# Gas–solid equilibrium with an inert carrier: uniqueness and phase selection

## 1. Premises and conventions

- Temperature $T>0$ and pressure $P>0$ are fixed. $P^\circ$ is the standard pressure.
- The gas is ideal. It holds reactive species $k$ in amounts $n_k\ge 0$ and an inert carrier in fixed amount $n_0>0$. The carrier shares no element with the other species and stays in the gas. Total gas: $N=n_0+\sum_k n_k$.
- Solids $s$ are pure, with fixed formulas and amounts $m_s\ge 0$. Their molar Gibbs energies $g_s$ are taken at $T,P$. Surface and strain energies are left out of the model.
- $a_{ek},a_{es}\ge 0$ count atoms of element $e$ per formula. Each reactive species and each solid contains at least one balanced element.
- Element totals $b_e$ are fixed:

$$\sum_k a_{ek}n_k+\sum_s a_{es}m_s=b_e .\tag{1}$$

A state $z=(n,m)$ with nonnegative amounts that obeys (1) is called feasible. At least one is assumed to exist. Equilibrium means minimum Gibbs energy over feasible states. Up to the constant standard and pressure terms of the carrier,

$$G=\sum_k n_k\Big(g_k^\circ+RT\ln\frac{P}{P^\circ}\Big)+RT\,f(n)+\sum_s m_s g_s,\qquad f=\sum_{i\ge 0}n_i\ln\frac{n_i}{N},\tag{2}$$

where $i=0$ is the carrier and $0\ln 0=0$.

**Theorem.**

1. An equilibrium exists, and all equilibria have the same gas amounts.
2. Suppose some feasible state has every $n_k>0$. Then element potentials $L_e$ exist with
$$\mu_k=\sum_e a_{ek}L_e,\qquad g_s\ge\sum_e a_{es}L_e,\quad\text{equality if } m_s>0.\tag{3}$$
Conversely, a feasible state with all $n_k>0$ that obeys (3) is an equilibrium.
3. Under the condition of part 2, the solid amounts are unique if the formula vectors of all solids that meet equality in (3) are linearly independent.

## 2. Existence

Each amount is bounded, since it consumes a balanced element with finite total. The feasible set is also closed, hence compact. $G$ is continuous on it because $N\ge n_0>0$. A continuous function on a nonempty compact set attains its minimum.

## 3. Unique gas amounts

Take gas amounts $n,n'$ with the same $n_0$, and $0<\theta<1$. Let $\bar n=\theta n+(1-\theta)n'$, so $\bar N=\theta N+(1-\theta)N'$. Write $x_i=n_i/N$, and likewise $x_i'$ and $\bar x_i$. Splitting $\bar n_i\ln\bar x_i$ into its two parts gives

$$\theta f(n)+(1-\theta)f(n')-f(\bar n)=\theta N\,D(x\|\bar x)+(1-\theta)N'D(x'\|\bar x),\tag{4}$$

$$D(x\|\bar x)=\sum_{x_i>0}x_i\ln\frac{x_i}{\bar x_i}.$$

Where $x_i>0$, also $\bar x_i>0$. With $\ln y\le y-1$,

$$-D(x\|\bar x)\le\sum_{x_i>0}(\bar x_i-x_i)\le 1-1=0 .$$

So $D\ge 0$. Equality in $\ln y\le y-1$ requires $y=1$, so $D=0$ forces $\bar x_i=x_i$ wherever $x_i>0$. These fractions sum to 1, so the remaining $\bar x_i$ vanish and $\bar x=x$.

The right side of (4) is therefore nonnegative. If it is zero, then $x=\bar x=x'$. The carrier now enters: $n_0=x_0N=x_0N'$ with $x_0>0$ gives $N=N'$, hence $n=n'$. Thus $f$ is strictly convex in the reactive gas amounts, including states where some vanish.

The rest of $G$ is linear. If two equilibria had different gas amounts, their midpoint would be feasible and have lower $G$, a contradiction. This proves part 1.

**Role of the carrier.** Consider S$_2$ as the sole gas over Mo$_2$S$_3$ and MoS$_2$, with

$$4\,\mathrm{MoS_2}\rightarrow 2\,\mathrm{Mo_2S_3}+\mathrm{S_2}.$$

Without carrier, the change of $G$ per mole of S$_2$ is

$$\Delta=2g_{\mathrm{Mo_2S_3}}+g^\circ_{\mathrm{S_2}}+RT\ln(P/P^\circ)-4g_{\mathrm{MoS_2}}.$$

If $\Delta=0$ and both solids are present, gas can form or vanish at constant $G$: its amount is undetermined. With carrier,

$$\frac{dG}{dn}=\Delta+RT\ln\frac{n}{n+n_0},$$

which rises strictly with $n$. One minimum remains.

## 4. Every gas species is present

Let $\hat z$ be feasible with all $\hat n_k>0$. Suppose an equilibrium $z$ has a nonempty set $Z$ of gas species with $n_k=0$. Move to $z_t=(1-t)z+t\hat z$, with small $t>0$. The species in $Z$ contribute $RT\,t\ln t\sum_{k\in Z}\hat n_k$ plus terms of order $t$. All other terms of $G$ change by order $t$. Since $\ln t\to-\infty$, $G(z_t)<G(z)$ for small enough $t$, a contradiction. So all $n_k>0$.

## 5. Element potentials

For $n_k>0$,

$$\frac{\partial f}{\partial n_k}=\ln\frac{n_k}{N}+1-\sum_{i\ge 0}\frac{n_i}{N}=\ln\frac{n_k}{N},$$

$$\mu_k=\frac{\partial G}{\partial n_k}=g_k^\circ+RT\ln\frac{n_kP}{NP^\circ}.\tag{5}$$

Let $(v,w)$ be a change of gas and solid amounts that conserves every element, with $w_s\ge 0$ for absent solids. A small step along it is feasible, so at equilibrium

$$\sum_k\mu_kv_k+\sum_s g_sw_s\ge 0 .$$

Farkas' lemma states that a linear form which is nonnegative under such linear constraints is a combination of the conservation rows plus nonnegative multiples of the $w_s$ of absent solids. Comparing coefficients,

$$\mu_k=\sum_e a_{ek}L_e,\qquad g_s=\sum_e a_{es}L_e+\sigma_s,\qquad \sigma_s\ge 0,\quad \sigma_sm_s=0 .\tag{6}$$

This is (3).

**Converse.** Let $z$ be feasible, with all $n_k>0$, and obey (6). For any feasible $z'$, convexity puts $G(z')-G(z)$ at or above the directional derivative from $z$ towards $z'$:

$$G(z')-G(z)\ge\sum_k\mu_k(n_k'-n_k)+\sum_s g_s(m_s'-m_s)=\sum_s\sigma_sm_s'\ge 0.\tag{7}$$

The $L_e$ terms cancel because both states have the same element totals, and $\sigma_sm_s=0$. So $z$ is an equilibrium. Part 2 is proved.

## 6. Unique solid amounts

Let $z$ and $z'$ be equilibria, with potentials chosen at $z$. The left side of (7) is zero, so $\sigma_sm_s'=0$ for each solid. Both states therefore use solids with $\sigma_s=0$. Their gas amounts agree, so (1) gives

$$\sum_{s:\,\sigma_s=0}a_{es}(m_s'-m_s)=0\quad\text{for every }e .$$

Linear independence of these formula vectors makes each difference zero. Part 3 is proved.

## 7. Phase selection in Mo–S–H with Ar

Model gas: Ar, H$_2$, H$_2$S, S$_2$. No gas species carries Mo. Candidate solids: Mo, Mo$_2$S$_3$, MoS$_2$. All totals $b_{\mathrm{Mo}},b_{\mathrm S},b_{\mathrm H}$ are positive.

The condition of part 2 holds: put all Mo into metal, a small amount of S into H$_2$S, the remaining S into S$_2$ and the remaining H into H$_2$.

From $\mu_{\mathrm{H_2}}=2L_{\mathrm H}$ and $\mu_{\mathrm{H_2S}}=2L_{\mathrm H}+L_{\mathrm S}$,

$$L_{\mathrm S}=g^\circ_{\mathrm{H_2S}}-g^\circ_{\mathrm{H_2}}+RT\ln\frac{n_{\mathrm{H_2S}}}{n_{\mathrm{H_2}}}.\tag{8}$$

Some solid must hold the Mo. By (3), $L_{\mathrm{Mo}}$ is the smallest of

$$\phi_{\mathrm{Mo}}=g_{\mathrm{Mo}},\qquad \phi_{\mathrm{Mo_2S_3}}=\tfrac12(g_{\mathrm{Mo_2S_3}}-3L_{\mathrm S}),\qquad \phi_{\mathrm{MoS_2}}=g_{\mathrm{MoS_2}}-2L_{\mathrm S},$$

and each solid present attains this minimum. Neighbouring $\phi$ cross at

$$L_a=\tfrac13(g_{\mathrm{Mo_2S_3}}-2g_{\mathrm{Mo}}),\qquad L_b=2g_{\mathrm{MoS_2}}-g_{\mathrm{Mo_2S_3}},\tag{9}$$

$$L_b-L_a=\tfrac23 D,\qquad D=g_{\mathrm{Mo}}+3g_{\mathrm{MoS_2}}-2g_{\mathrm{Mo_2S_3}}.\tag{10}$$

Since $\phi_{\mathrm{Mo_2S_3}}<\phi_{\mathrm{Mo}}$ for $L_{\mathrm S}>L_a$, and $\phi_{\mathrm{MoS_2}}<\phi_{\mathrm{Mo_2S_3}}$ for $L_{\mathrm S}>L_b$, the case $D>0$ gives:

| Sulfur potential | Solid present |
|---|---|
| $L_{\mathrm S}<L_a$ | Mo |
| $L_a<L_{\mathrm S}<L_b$ | Mo$_2$S$_3$ |
| $L_{\mathrm S}>L_b$ | MoS$_2$ |

At a boundary, both neighbours may be present. For $D<0$, the Mo$_2$S$_3$ window is empty.

**Uniqueness.** The (Mo, S) formula vectors are $(1,0)$, $(2,3)$, $(1,2)$. Any two are independent. All three solids meet equality together if and only if $D=0$ and $L_{\mathrm S}=L_a=L_b$. Hence $D\ne 0$ ensures unique solid amounts. At $D=0$, if Mo and MoS$_2$ are both present, the change $\mathrm{Mo}+3\,\mathrm{MoS_2}\rightarrow 2\,\mathrm{Mo_2S_3}$ leaves the gas and $G$ unchanged, so the solid amounts are not unique.

## 8. Numerical illustration

Adding $\sum_e a_ec_e$ to the molar energy of every reactive species and solid shifts $G$ by the constant $\sum_e b_ec_e$. Choose the $c_e$ so that $g^\circ_{\mathrm{H_2}}=g^\circ_{\mathrm{S_2}}=g_{\mathrm{Mo}}=0$.

**Conditions.** $T$ = 1200 K, $P$ = 20 kPa, $P^\circ$ = 100 kPa. Amounts: Ar 90 mmol; element totals Mo 1 mmol, S 1.8 mmol, H 20 mmol.

**Assumed model energies at these conditions.** H$_2$S: −30 kJ/mol; Mo$_2$S$_3$: −280 kJ/mol; MoS$_2$: −180 kJ/mol. The results below belong to this model.

**Step 1: window.** $D$ = 20 kJ/mol, which is positive. The boundaries are $L_a$ = −93.3 kJ/mol and $L_b$ = −80 kJ/mol.

Mo, Mo$_2$S$_3$ and MoS$_2$ are compared through their values of $\phi$ as $L_{\mathrm S}$ varies, with $g_{\mathrm{Mo}}=0$, $g_{\mathrm{Mo_2S_3}}$ = −280 kJ/mol and $g_{\mathrm{MoS_2}}$ = −180 kJ/mol held fixed. The lowest line marks the stable solid: it changes from Mo to Mo$_2$S$_3$ at $L_a$ and from Mo$_2$S$_3$ to MoS$_2$ at $L_b$. Where the lines of Mo and MoS$_2$ cross, that of Mo$_2$S$_3$ lies below both.

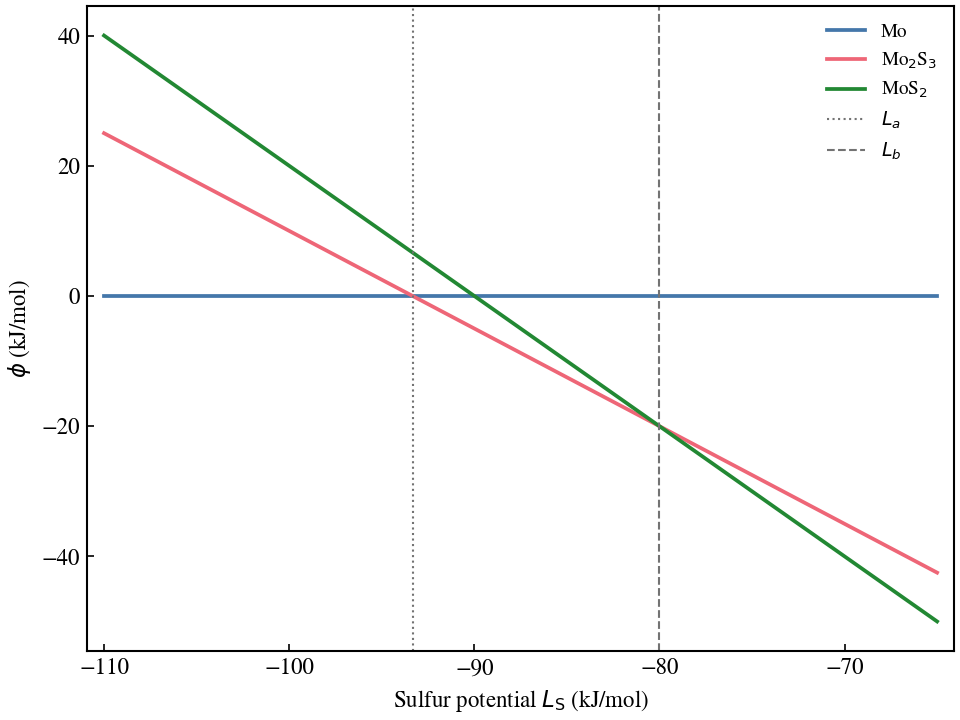

**Step 2: trial pair.** Try Mo$_2$S$_3$ with MoS$_2$, so $L_{\mathrm S}=L_b$. Equations (8) and (5) give

$$r=\frac{n_{\mathrm{H_2S}}}{n_{\mathrm{H_2}}}=e^{(L_b-g^\circ_{\mathrm{H_2S}})/RT},\qquad x=\frac{n_{\mathrm{S_2}}}{N}=\frac{P^\circ}{P}e^{2L_b/RT}.$$

Here $r$ = 0.00666 and $x$ = 5.43 × 10⁻⁷.

**Step 3: gas.** Hydrogen balance gives $n_{\mathrm{H_2}}+n_{\mathrm{H_2S}}=b_{\mathrm H}/2$. Therefore

$$n_{\mathrm{H_2S}}=\frac{b_{\mathrm H}}{2}\frac{r}{1+r},\qquad n_{\mathrm{S_2}}=\frac{x}{1-x}\Big(n_0+\frac{b_{\mathrm H}}{2}\Big).$$

**Step 4: solids.** Let $S=b_{\mathrm S}-n_{\mathrm{H_2S}}-2n_{\mathrm{S_2}}$ be the sulfur left for the solids. Solving $2m_{\mathrm{Mo_2S_3}}+m_{\mathrm{MoS_2}}=b_{\mathrm{Mo}}$ and $3m_{\mathrm{Mo_2S_3}}+2m_{\mathrm{MoS_2}}=S$,

$$m_{\mathrm{Mo_2S_3}}=2b_{\mathrm{Mo}}-S,\qquad m_{\mathrm{MoS_2}}=2S-3b_{\mathrm{Mo}}.$$

| Species | Amount (mmol) |
|---|---|
| H$_2$ | 9.934 |
| H$_2$S | 0.06618 |
| S$_2$ | 5.426 × 10⁻⁵ |
| Mo$_2$S$_3$ | 0.2663 |
| MoS$_2$ | 0.4674 |
| Mo | 0 |

**Step 5: certificate.** All listed gas amounts and both trial solid amounts are positive. For metallic Mo, $L_{\mathrm{Mo}}=g_{\mathrm{MoS_2}}-2L_b$ gives $\sigma_{\mathrm{Mo}}=g_{\mathrm{Mo}}-L_{\mathrm{Mo}}=D>0$. So (3) holds, and the converse in part 2 makes this state an equilibrium. The two solids that meet equality have independent formulas, so all amounts are unique.

**Consequence.** With the other inputs fixed, the pair persists while $\tfrac32b_{\mathrm{Mo}}<S<2b_{\mathrm{Mo}}$, that is, for total sulfur between 1.566 and 2.066 mmol. Within this interval the gas amounts do not depend on $b_{\mathrm S}$: added sulfur converts Mo$_2$S$_3$ to MoS$_2$.